Equilibrium yield of Caro's acid in a sulfuric-peroxide mixture

1. Premises and notation

A sulfuric-peroxide mixture for resist stripping is modelled as a closed, homogeneous liquid with one reaction,

H₂SO₄ + H₂O₂ ⇌ H₂SO₅ + H₂O,

where H₂SO₅ is Caro's acid. The premises:

• Temperature T and pressure are fixed, and equilibrium is reached.
• The four species form an ideal mixture: μᵢ = μᵢ° + RT ln(mole fraction of i), with R the gas constant.
• Ionisation, decomposition, evaporation and reaction with resist are left out of the model.
• The initial concentrations are a > 0 (acid), b > 0 (peroxide) and w ≥ 0 (water), with no H₂SO₅.

Concentrations are moles per kilogram of mixture. When the H₂SO₅ concentration is x, acid, peroxide and water stand at a − x, b − x and w + x. The total a + b + w is conserved. The conversion of peroxide is Y = x/b.

Define the standard molar Gibbs energies for adding one oxygen atom,

ε_S = μ°(H₂SO₅) − μ°(H₂SO₄),  ε_H = μ°(H₂O₂) − μ°(H₂O).

The standard reaction Gibbs energy and the ideal constant are

ΔG° = ε_S − ε_H,  K = exp(−ΔG°/RT).

2. Smallest model: two sites, four states

The reaction moves one oxygen atom from one carrier to another. Treat that atom as a particle and each carrier as a site that holds zero or one particle.

• S site: empty is H₂SO₄, filled is H₂SO₅.
• H site: empty is H₂O, filled is H₂O₂.

One such site describes two species, so four species need two sites. The sites do not interact, and they exchange particles with a reservoir of chemical potential μ. Put z = exp[(μ − ε_H)/RT]. A filled H site then has the grand canonical weight z, and a filled S site has exp[(μ − ε_S)/RT] = Kz.

S site | H site | weight
H₂SO₄ | H₂O | 1
H₂SO₄ | H₂O₂ | z
H₂SO₅ | H₂O | Kz
H₂SO₅ | H₂O₂ | Kz²

The weights sum to (1 + Kz)(1 + z). The probabilities that the sites are filled are

θ_S = Kz/(1 + Kz),  θ_H = z/(1 + z).  (1)

The mixture holds S sites at concentration a and H sites at concentration b + w. Every particle came in as peroxide, so z is fixed by requiring the mean particle concentration to be b:

aθ_S + (b + w)θ_H = b.  (2)

Insert (1) and clear the denominators:

K(a + w)z² + γz − b = 0,  γ = K(a − b) + w.

The product of the two roots is negative, so one root is positive:

z = 2b/(γ + √D),  D = γ² + 4Kb(a + w) > 0.  (3)

The H₂SO₅ concentration is x = aθ_S. With β = γ + 2Kb = K(a + b) + w, this is

x = 2Kab/(β + √D).  (4)

To find the equation that x obeys, eliminate z. By (2), the filled H sites have concentration b − x and the empty ones w + x. By (1), the ratios of filled to empty sites are

x/(a − x) = Kz,  (b − x)/(w + x) = z.

Dividing the first by the second gives

x(w + x)/[(a − x)(b − x)] = K.  (5)

3. General statement

Now take the ideal mixture without reference to sites. Its Gibbs energy per kilogram is G = Σ cᵢμᵢ, with cᵢ the four concentrations. The reaction has two molecules on each side, so the total concentration cancels from the derivative:

dG/dx = ΔG° + RT ln{x(w + x)/[(a − x)(b − x)]}.

On 0 < x < m, with m = min(a, b), the logarithm rises monotonically from −∞ to +∞. Hence G has a single minimum, and the condition for it is (5). Define

F(x) = K(a − x)(b − x) − x(w + x).

Equilibrium is F(x) = 0, or, expanded,

(K − 1)x² − [K(a + b) + w]x + Kab = 0.  (6)

Choice of root. At the ends of the interval, F(0) = Kab > 0 and F(m) = −m(w + m) < 0. Between them

F′(x) = −K(a + b − 2x) − (w + 2x) < 0.

So there is one root between 0 and min(a, b), and it is the equilibrium concentration.

The discriminant of (6) is β² − 4(K − 1)Kab, which expands to the D of (3). At the root where F falls, F′(x) = 2(K − 1)x − β = −√D. For K ≠ 1 this gives x = (β − √D)/[2(K − 1)], and multiplying numerator and denominator by β + √D returns (4). The two-site model therefore reproduces the general result exactly, for all K > 0, a > 0, b > 0 and w ≥ 0.

The other root is rejected. For K < 1 the product of the roots, Kab/(K − 1), is negative, so the other root is negative. For K > 1, F turns positive again at large x, so the other root exceeds m and would make a reactant concentration negative.

Special cases of (4):

• K = 1: equation (6) is linear, and x = ab/(a + b + w).
• K → 0 with w > 0: x/K → ab/w.
• K → ∞: x → 2ab/(a + b + |a − b|) = min(a, b).
• a = b and w = 0: x = a√K/(1 + √K).

Implicit differentiation of F = 0, with F′ = −√D, gives

∂x/∂b = K(a − x)/√D,
∂x/∂w = −x/√D,
∂x/∂K = (a − x)(b − x)/√D.  (7)

Thus x rises with b and with K, and falls with w, when in each case the other three of a, b, w and K are held fixed.

Equation (6) is homogeneous of degree two in a, b, w and x. It keeps its form for amounts in moles, and for molar concentrations at constant volume.

4. Numbers: 50% peroxide in place of 30%

The recipe is fixed by mass. A fraction f = 80% of the mixture is acid stock of strength s = 96% by mass. The rest is peroxide stock of strength p by mass: p₁ = 30% in mix 1 and p₂ = 50% in mix 2. The balance of each stock is water.

The molecular masses are given as 98.08 amu (H₂SO₄), 34.015 amu (H₂O₂) and 18.015 amu (H₂O). With the corresponding molar masses M_a, M_b and M_w,

a = fs/M_a,
b = (1 − f)p/M_b,
w = [f(1 − s) + (1 − f)(1 − p)]/M_w.

The molar mass of H₂SO₅ is M_a + M_b − M_w. Both mixes are held at the same temperature, with an assumed constant K = 2. All yields below belong to the model with its assumed K.

quantity | mix 1 | mix 2
a (mol/kg) | 7.83 | 7.83
b (mol/kg) | 1.76 | 2.94
w (mol/kg) | 9.55 | 7.33
z from (3) | 0.0729 | 0.138
θ_S | 0.127 | 0.216
θ_H | 0.0679 | 0.121
x = aθ_S, two sites (mol/kg) | 0.9958 | 1.694
x, root of (6) (mol/kg) | 0.9958 | 1.694
rejected root of (6) (mol/kg) | 27.7 | 27.2
conversion Y (%) | 56.5 | 57.6
H₂SO₅ by mass (%) | 11.4 | 19.3

In both mixes b < a, so peroxide is the limiting reactant. The stronger stock multiplies b by p₂/p₁ = 1.667 and x by 1.701. At this K the gain in Caro's acid is more than proportional to the peroxide strength.

5. When is the gain more than proportional?

Raising p replaces water by an equal mass of peroxide. Put ρ = M_b/M_w = 1.888. Then a and

c = w + ρb = [f(1 − s) + 1 − f]/M_w

are independent of p. Along this path dw/db = −ρ, and (7) gives

dx/db = [K(a − x) + ρx]/√D > 0.

So the stronger stock gives more H₂SO₅ at every K.

The gain is more than proportional when the conversion rises too. Put x = Yb and w = c − ρb in F, and divide by b:

g(Y, b) = K(1 − Y)a − Yc + bY[ρ − Y − K(1 − Y)].

For b < a and 0 < Y < 1, g is positive below the equilibrium conversion and negative above it. Let Y₁ and Y₂ be the conversions of the two mixes. Since g is linear in b and g(Y₁, b₁) = 0,

g(Y₁, b₂) = (b₂ − b₁)Y₁[ρ − Y₁ − K(1 − Y₁)].

Hence Y₂ − Y₁ has the sign of the square bracket. Equation (5) for mix 1 reads K(1 − Y₁) = Y₁(w₁ + Y₁b₁)/(a − Y₁b₁), which turns the bracket into

[ρa − Y₁(a + c)]/(a − Y₁b₁).

The denominator is positive. By (7) and the limits of section 3, Y₁ rises from 0 to 1 as K grows. Provided ρa < a + c, the bracket therefore changes sign once, from positive to negative, at

Y* = ρa/(a + c),  K* = (ρ − Y*)/(1 − Y*).  (8)

The recipe meets this condition, with Y* = 0.714 and K* = 4.10. For K < K* the stronger stock converts a larger fraction of its peroxide, and for K > K* a smaller fraction. At K = K* both conversions equal Y*.

The table adds K* and three further assumed values of K; x is in mol/kg.

K | x₁ | x₂ | x₂/x₁
0.1 | 0.130 | 0.266 | 2.048
2 | 0.996 | 1.69 | 1.701
4.10 | 1.26 | 2.10 | 1.667
10 | 1.50 | 2.48 | 1.654
100 | 1.73 | 2.88 | 1.663

As K → 0 the ratio tends to (p₂/p₁)(w₁/w₂) = 2.172. As K → ∞ it tends to p₂/p₁ = 1.667 from below.

The gain x₂/x₁ from (4) is plotted against K for p₁ = 30% and p₂ = 50%, with f = 80% and s = 96% held fixed. It falls from its small-K limit and crosses the proportional value p₂/p₁ at K* = 4.10. Beyond K* it dips only slightly below that value before returning towards it, so the gain there is very nearly proportional.

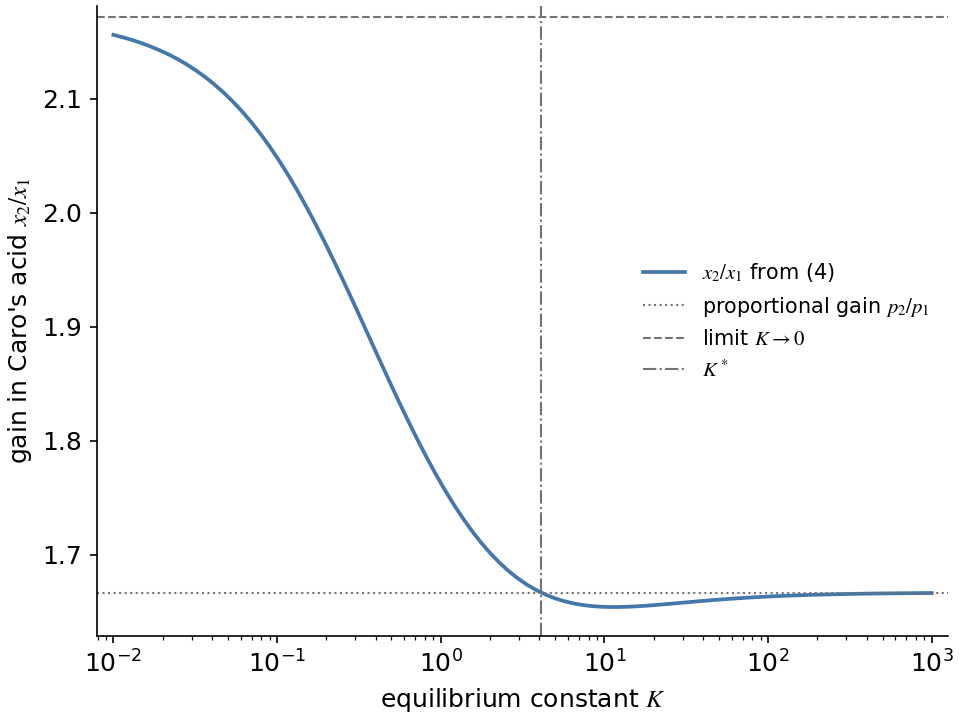

6. The same sites without a reservoir

Equation (2) fixes the particle number on average, whereas a closed sample fixes it in every state. It remains to show that the two descriptions agree for a large sample.

Start with A ≥ 1 acid, B ≥ 1 peroxide and W ≥ 0 water molecules. A state with n molecules of H₂SO₅ has n particles on the A sites of type S and B − n particles on the B + W sites of type H. With C the binomial coefficient, its weight, summed over arrangements, is

Qₙ = C(A, n) C(B + W, B − n) Kⁿ,  0 ≤ n ≤ L = min(A, B).

Neighbouring weights obey

n(W + n)Qₙ = K(A − n + 1)(B − n + 1)Qₙ₋₁.

Multiply by any function φ(n), sum over n and shift the index on the right. The added end terms vanish, and the averages ⟨…⟩ over the normalised weights satisfy

⟨n(W + n)φ(n)⟩ = K⟨(A − n)(B − n)φ(n + 1)⟩.  (9)

Form F and D with A, B, W in place of a, b, w. Call the root (4) ξ, and put δ = n − ξ.

First take φ = 1. Then ⟨F(n)⟩ = 0. Since F(n) = −√D δ + (K − 1)δ²,

⟨n⟩ − ξ = (K − 1)⟨δ²⟩/√D.  (10)

The closed sample lies above the root for K > 1, below it for K < 1, and on it for K = 1.

Next take φ = δ. Then

−⟨δF(n)⟩ = K⟨(A − n)(B − n)⟩ = ⟨n(W + n)⟩ ≤ L(W + L).

Factor the quadratic:

−F(n) = δ[K(A + B − n − ξ) + W + n + ξ].

Both n and ξ lie between 0 and L, so the bracket is at least κ(A + B) + W, with κ = min(K, 1). Therefore

⟨δ²⟩ ≤ L(W + L)/[κ(A + B) + W].  (11)

Scale A, B and W by a common factor. The bound (11), √D and ξ each grow in proportion to it. By (10), |⟨n⟩ − ξ| stays below a constant independent of size, so ⟨n⟩/ξ → 1. A macroscopic closed bath obeys (6).

Example: A = B = N and W = 0, so that Qₙ = C(N, n)²Kⁿ and ξ/N = √K/(1 + √K). For N = 1 the sample is the pair of sites of section 2, restricted to the two states with one particle, and ⟨n⟩ = K/(1 + K). With the reservoir, (3) gives z = 1/√K; the empty and the doubly filled states each enter with weight 1, and θ_S = √K/(1 + √K) equals the root.

For the assumed K = 2, the root is ξ/N = 0.5858, and the closed samples give:

N | ⟨n⟩/N | ⟨n⟩ − ξ
1 | 0.6667 | 0.0809
2 | 0.6154 | 0.0592
10 | 0.5903 | 0.0452
50 | 0.5867 | 0.0433

Here κ = 1, √D = 2N√K and ⟨δ²⟩ ≤ N/2. By (10), the mean number of H₂SO₅ molecules exceeds the root of the quadratic by at most (K − 1)/(4√K) = 0.177, whatever the value of N.